\section*{Nitrogen pressure needed for oxynitride at the Si--SiO$_2$ interface}

Silicon in contact with its oxide is held in nitrogen. The oxynitride $\mathrm{Si_2N_2O}$ is called stable if it is present in the equilibrium state of this system, and $p_{\min}$ denotes the nitrogen partial pressure above which it is stable.

\subsection*{Premises and conventions}

\begin{description}
\item[P1.] The temperature $T$ and the total pressure are uniform and fixed. By the second law, the equilibrium state is then the state of least Gibbs energy $G$, counted for solids and gas together.
\item[P2.] The solids are pure, stoichiometric bulk phases, without solid solution, interface energy or strain energy. The Gibbs energies per mole of formula units, $g_{\mathrm{Si}}$, $g_{\mathrm{ox}}$ and $g_{\mathrm{on}}$ for Si, $\mathrm{SiO_2}$ and $\mathrm{Si_2N_2O}$, are taken to depend on temperature and not on pressure.
\item[P3.] The gas is an ideal reservoir with a fixed $\mathrm{N_2}$ partial pressure $p$. Nitrogen has the same chemical potential at the interface as in this reservoir.
\item[P4.] The solids exchange neither silicon nor oxygen with the gas. Initially they consist of $n_{\mathrm{Si}}>0$ moles of Si and $n_{\mathrm{ox}}>0$ moles of $\mathrm{SiO_2}$.
\end{description}

Here $R$ is the gas constant, $p_0$ the standard pressure, and $g_{\mathrm{N_2}}$ the molar Gibbs energy of pure nitrogen at $T$ and $p_0$. Reaction quantities are products minus reactants, per mole of reaction as written. Steps 1 to 4 admit the three solids named in P2.

\subsection*{Step 1. Balance the reaction}

By P4 the oxygen of the oxynitride must come from the oxide, so the reaction has the form $a\,\mathrm{Si}+b\,\mathrm{SiO_2}+c\,\mathrm{N_2}\to 2\,\mathrm{Si_2N_2O}$.

\begin{quote}
\textbf{Predict.} Can the oxide supply all the silicon as well, so that $a=0$?
\end{quote}

It cannot. Conservation of oxygen gives $2b=2$, of nitrogen $2c=4$, and of silicon $a+b=4$. Hence $b=1$, $c=2$, $a=3$:
\begin{equation}
3\,\mathrm{Si}+\mathrm{SiO_2}+2\,\mathrm{N_2}\longrightarrow 2\,\mathrm{Si_2N_2O}.
\label{eq:reaction}
\end{equation}
The reaction consumes both of the solids that meet at the interface.

\subsection*{Step 2. Follow the Gibbs energy}

Let $\xi$ be the extent of reaction in moles. The amounts of Si, $\mathrm{SiO_2}$, $\mathrm{N_2}$ and $\mathrm{Si_2N_2O}$ change by $-3\xi$, $-\xi$, $-2\xi$ and $+2\xi$. No amount may become negative, so
\begin{equation}
0\le\xi\le\xi_{\max}=\min\left(n_{\mathrm{Si}}/3,\;n_{\mathrm{ox}}\right).
\label{eq:range}
\end{equation}
At fixed temperature and total pressure, $dG=\sum_i\mu_i\,dn_i$, where $\mu_i$ and $n_i$ are the chemical potential and amount of species $i$. The chemical potential of a pure solid is its molar Gibbs energy. Therefore
\begin{equation}
\Delta G\equiv\frac{dG}{d\xi}=2g_{\mathrm{on}}-3g_{\mathrm{Si}}-g_{\mathrm{ox}}-2\mu_{\mathrm{N_2}}.
\label{eq:slope}
\end{equation}

\subsection*{Step 3. Bring in the pressure}

\begin{quote}
\textbf{Predict.} Which term of Eq.~\eqref{eq:slope} responds to $p$, and does $\Delta G$ rise or fall when $p$ is raised?
\end{quote}

By P2 the three solid terms are constant, which leaves the gas term. A component of an ideal gas mixture has the chemical potential of the pure gas at its partial pressure. For the pure gas, $(\partial\mu/\partial p)_T$ equals the molar volume $RT/p$. Integration from $p_0$ gives
\begin{equation}
\mu_{\mathrm{N_2}}=g_{\mathrm{N_2}}+\int_{p_0}^{p}\frac{RT}{p'}\,dp'
=g_{\mathrm{N_2}}+RT\ln\frac{p}{p_0}.
\label{eq:mu}
\end{equation}
By P3 this value holds at the interface. Define the standard reaction free energy
\begin{equation}
\Delta G^0=2g_{\mathrm{on}}-3g_{\mathrm{Si}}-g_{\mathrm{ox}}-2g_{\mathrm{N_2}}.
\label{eq:standard}
\end{equation}
Inserting Eq.~\eqref{eq:mu} into Eq.~\eqref{eq:slope} yields
\begin{equation}
\Delta G=\Delta G^0-2RT\ln\frac{p}{p_0}.
\label{eq:dG}
\end{equation}
Thus $\Delta G$ falls as $p$ rises, and it passes through zero once.

\subsection*{Step 4. Find the threshold}

\begin{quote}
\textbf{Predict.} Solve for the pressure at which $\Delta G=0$. Slightly above it, does equilibrium contain a trace of oxynitride, or does the reaction run to its end?
\end{quote}

Setting Eq.~\eqref{eq:dG} to zero gives $\ln(p/p_0)=\Delta G^0/(2RT)$, so the threshold is
\begin{equation}
\boxed{\,p_{\min}=p_0\exp\left(\frac{\Delta G^0}{2RT}\right).}
\label{eq:pmin}
\end{equation}
Eliminating $\Delta G^0$ from Eq.~\eqref{eq:dG} turns it into
\begin{equation}
\Delta G=-2RT\ln\frac{p}{p_{\min}}.
\label{eq:drive}
\end{equation}
This slope does not depend on $\xi$, so $G=G_{\mathrm{i}}+\xi\,\Delta G$, with $G_{\mathrm{i}}$ the initial value. A straight line of nonzero slope has its minimum at an end of the interval \eqref{eq:range}. For $p<p_{\min}$ the slope is positive and equilibrium lies at $\xi=0$, without oxynitride. For $p>p_{\min}$ it is negative and equilibrium lies at $\xi_{\max}$: the reaction runs until Si or $\mathrm{SiO_2}$ is used up. At $p=p_{\min}$ every extent has the same $G$, and the three solids can coexist.

The factor 2 in Eq.~\eqref{eq:pmin} counts the $\mathrm{N_2}$ molecules in reaction \eqref{eq:reaction}. Halving the reaction halves both this factor and $\Delta G^0$, leaving $p_{\min}$ unchanged. Choosing another standard pressure $p_0'$ lowers $\Delta G^0$ by $2RT\ln(p_0'/p_0)$. That multiplies the exponential by $p_0/p_0'$, so $p_{\min}$ is again unchanged.

\subsection*{Step 5. Let the nitride compete}

Now admit $\mathrm{Si_3N_4}$ as a fourth solid obeying P2, with molar Gibbs energy $g_{\mathrm{nit}}$. It forms by $3\,\mathrm{Si}+2\,\mathrm{N_2}\to\mathrm{Si_3N_4}$, with extent $\eta$. The decomposition $2\,\mathrm{Si_2N_2O}\to\mathrm{Si_3N_4}+\mathrm{SiO_2}$ has the reaction free energy
\begin{equation}
D=g_{\mathrm{nit}}+g_{\mathrm{ox}}-2g_{\mathrm{on}}.
\label{eq:D}
\end{equation}

\begin{quote}
\textbf{Predict.} Which sign must $D$ have for Eq.~\eqref{eq:pmin} to remain the threshold?
\end{quote}

Nitride formation is the sum of reaction \eqref{eq:reaction} and the decomposition, so its reaction free energy is $\Delta G+D$. Hence
\begin{equation}
G=G_{\mathrm{i}}+\xi\,\Delta G+\eta\,(\Delta G+D),
\label{eq:two}
\end{equation}
subject to $\xi\ge0$, $\eta\ge0$, $\xi\le n_{\mathrm{ox}}$ and $3(\xi+\eta)\le n_{\mathrm{Si}}$.

If $D<0$, trading any $\xi$ for an equal $\eta$ respects these limits and lowers $G$. The oxynitride is then absent from equilibrium at every pressure.

If $D>0$ and $p<p_{\min}$, both coefficients in Eq.~\eqref{eq:two} are positive and nothing forms. If $D>0$ and $p>p_{\min}$, consider a state with $\xi<\xi_{\max}$. Either silicon remains, and raising $\xi$ lowers $G$, or $\eta>0$, and trading $\eta$ for $\xi$ lowers $G$. Equilibrium therefore lies at $\xi_{\max}$, and Eq.~\eqref{eq:pmin} is the threshold for $D>0$. Any surplus silicon becomes nitride when $\Delta G+D<0$, which by Eq.~\eqref{eq:drive} means
\begin{equation}
p>p_{\mathrm{nit}}=p_{\min}\exp\left(\frac{D}{2RT}\right).
\label{eq:pnit}
\end{equation}

\subsection*{Step 6. Vary the oxygen pressure}

For this step, relax P4: the solids also exchange oxygen with an ideal reservoir of $\mathrm{O_2}$ partial pressure $q$.

\begin{quote}
\textbf{Predict.} Can some choice of $q$ stabilize the oxynitride below $p_{\min}$?
\end{quote}

Forming a solid from silicon removes gas from the reservoirs. Up to a common constant, the total Gibbs energy per mole of silicon atoms is therefore that of the solid minus that of the gas removed:
\begin{equation}
\begin{aligned}
\omega_{\mathrm{Si}}&=g_{\mathrm{Si}},\qquad
\omega_{\mathrm{ox}}=g_{\mathrm{ox}}-\mu_{\mathrm{O_2}},\\
\omega_{\mathrm{on}}&=\tfrac12\left(g_{\mathrm{on}}-\mu_{\mathrm{N_2}}-\tfrac12\mu_{\mathrm{O_2}}\right).
\end{aligned}
\label{eq:omega}
\end{equation}
By P1 the solid of least $\omega$ is stable. Silicon and oxide have equal $\omega$ when $\mu_{\mathrm{O_2}}=g_{\mathrm{ox}}-g_{\mathrm{Si}}$, which defines their coexistence pressure $q^*$. Put $x=\ln(q/q^*)$ and $y=\ln(p/p_{\min})$. The oxygen analogue of Eq.~\eqref{eq:mu}, together with Eqs.~\eqref{eq:slope} and \eqref{eq:drive}, gives
\begin{equation}
\begin{aligned}
\mu_{\mathrm{O_2}}&=g_{\mathrm{ox}}-g_{\mathrm{Si}}+RTx,\\
\mu_{\mathrm{N_2}}&=g_{\mathrm{on}}-\tfrac32g_{\mathrm{Si}}-\tfrac12g_{\mathrm{ox}}+RTy.
\end{aligned}
\end{equation}
Substitution into Eq.~\eqref{eq:omega} leaves
\begin{equation}
\frac{\omega_{\mathrm{ox}}-\omega_{\mathrm{Si}}}{RT}=-x,\qquad
\frac{\omega_{\mathrm{on}}-\omega_{\mathrm{Si}}}{RT}=-\frac{y}{2}-\frac{x}{4}.
\end{equation}
The oxynitride lies below silicon for $y>-x/2$ and below the oxide for $y>3x/2$. Both conditions together require
\begin{equation}
p>p_{\min}\,\max\left[\left(\frac{q}{q^*}\right)^{-1/2},\left(\frac{q}{q^*}\right)^{3/2}\right].
\label{eq:bound}
\end{equation}
The maximum equals 1 at $q=q^*$ and exceeds 1 on either side. Competition from the nitride adds a further inequality, which cannot lower this bound. No oxygen pressure therefore stabilizes the oxynitride below $p_{\min}$: the required nitrogen pressure is least where Si and $\mathrm{SiO_2}$ coexist.

The plot below shows the bound of Eq.~\eqref{eq:bound} at fixed temperature on logarithmic axes, with the nitride left out. The oxynitride is stable above the curve; below it, silicon is stable for $q<q^*$ and the oxide for $q>q^*$. The two branches, of slopes $-1/2$ and $3/2$, meet at the lowest point, $q=q^*$ and $p=p_{\min}$, where the three solids coexist.

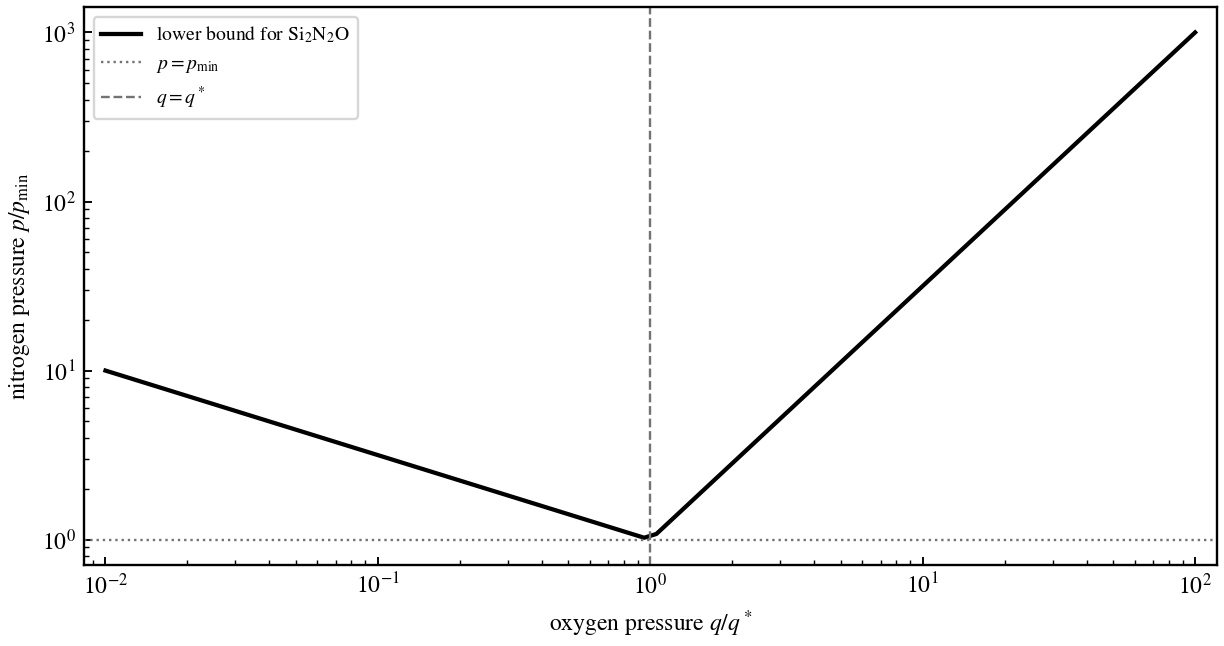

\subsection*{Step 7. Vary the temperature}

\begin{quote}
\textbf{Predict.} If reaction \eqref{eq:reaction} is exothermic, does a hotter anneal need more nitrogen or less?
\end{quote}

Write $\Delta G^0=\Delta H^0-T\Delta S^0$, with standard reaction enthalpy $\Delta H^0$ and entropy $\Delta S^0$. The Gibbs--Helmholtz relation $d(\Delta G^0/T)/dT=-\Delta H^0/T^2$, applied to Eq.~\eqref{eq:pmin}, gives
\begin{equation}
\frac{d}{dT}\ln\frac{p_{\min}}{p_0}=-\frac{\Delta H^0}{2RT^2}.
\end{equation}
For $\Delta H^0<0$ the threshold rises with temperature. At each temperature, Eq.~\eqref{eq:pmin} is the equilibrium threshold among the four solids considered, under P1 to P4 and $D>0$.

\subsection*{Numerical illustration}

An oxidized silicon substrate with $n_{\mathrm{Si}}>3n_{\mathrm{ox}}$ is annealed in nitrogen at $p=10$~atm and $1000\,^{\circ}\mathrm{C}$, so that $T=1273.15$~K. Take $p_0=1$~atm. For a model of the solids at this temperature, assume $\Delta H^0=-1000$~kJ/mol, $\Delta S^0=-400$~J/(mol\,K) and $D=50$~kJ/mol. The results that follow from these assumed values are the model's.

\begin{quote}
\textbf{Predict.} Find the sign of $\Delta G^0$. Is $p_{\min}$ above or below $p_0$?
\end{quote}

The standard reaction free energy is $\Delta G^0=-490.7$~kJ/mol. It is negative, so $p_{\min}<p_0$. With $2RT=21.17$~kJ/mol, Eq.~\eqref{eq:pmin} gives
\begin{equation}
p_{\min}=p_0\exp(-23.18)=8.57 \times 10^{-11}\ \mathrm{atm}.
\end{equation}
The anneal exceeds this threshold by a factor of $1.17 \times 10^{11}$, and Eq.~\eqref{eq:drive} gives $\Delta G=-539.5$~kJ/mol. By Eq.~\eqref{eq:dG}, the sign of $\Delta G$ would remain negative for any $\Delta G^0$ below $2RT\ln(p/p_0)=48.7$~kJ/mol.

The anneal also exceeds $p_{\mathrm{nit}}=9.10 \times 10^{-10}$~atm, from Eq.~\eqref{eq:pnit}. In the equilibrium state of the model at $10$~atm, all the oxide has therefore been converted to $\mathrm{Si_2N_2O}$ and the surplus silicon to $\mathrm{Si_3N_4}$.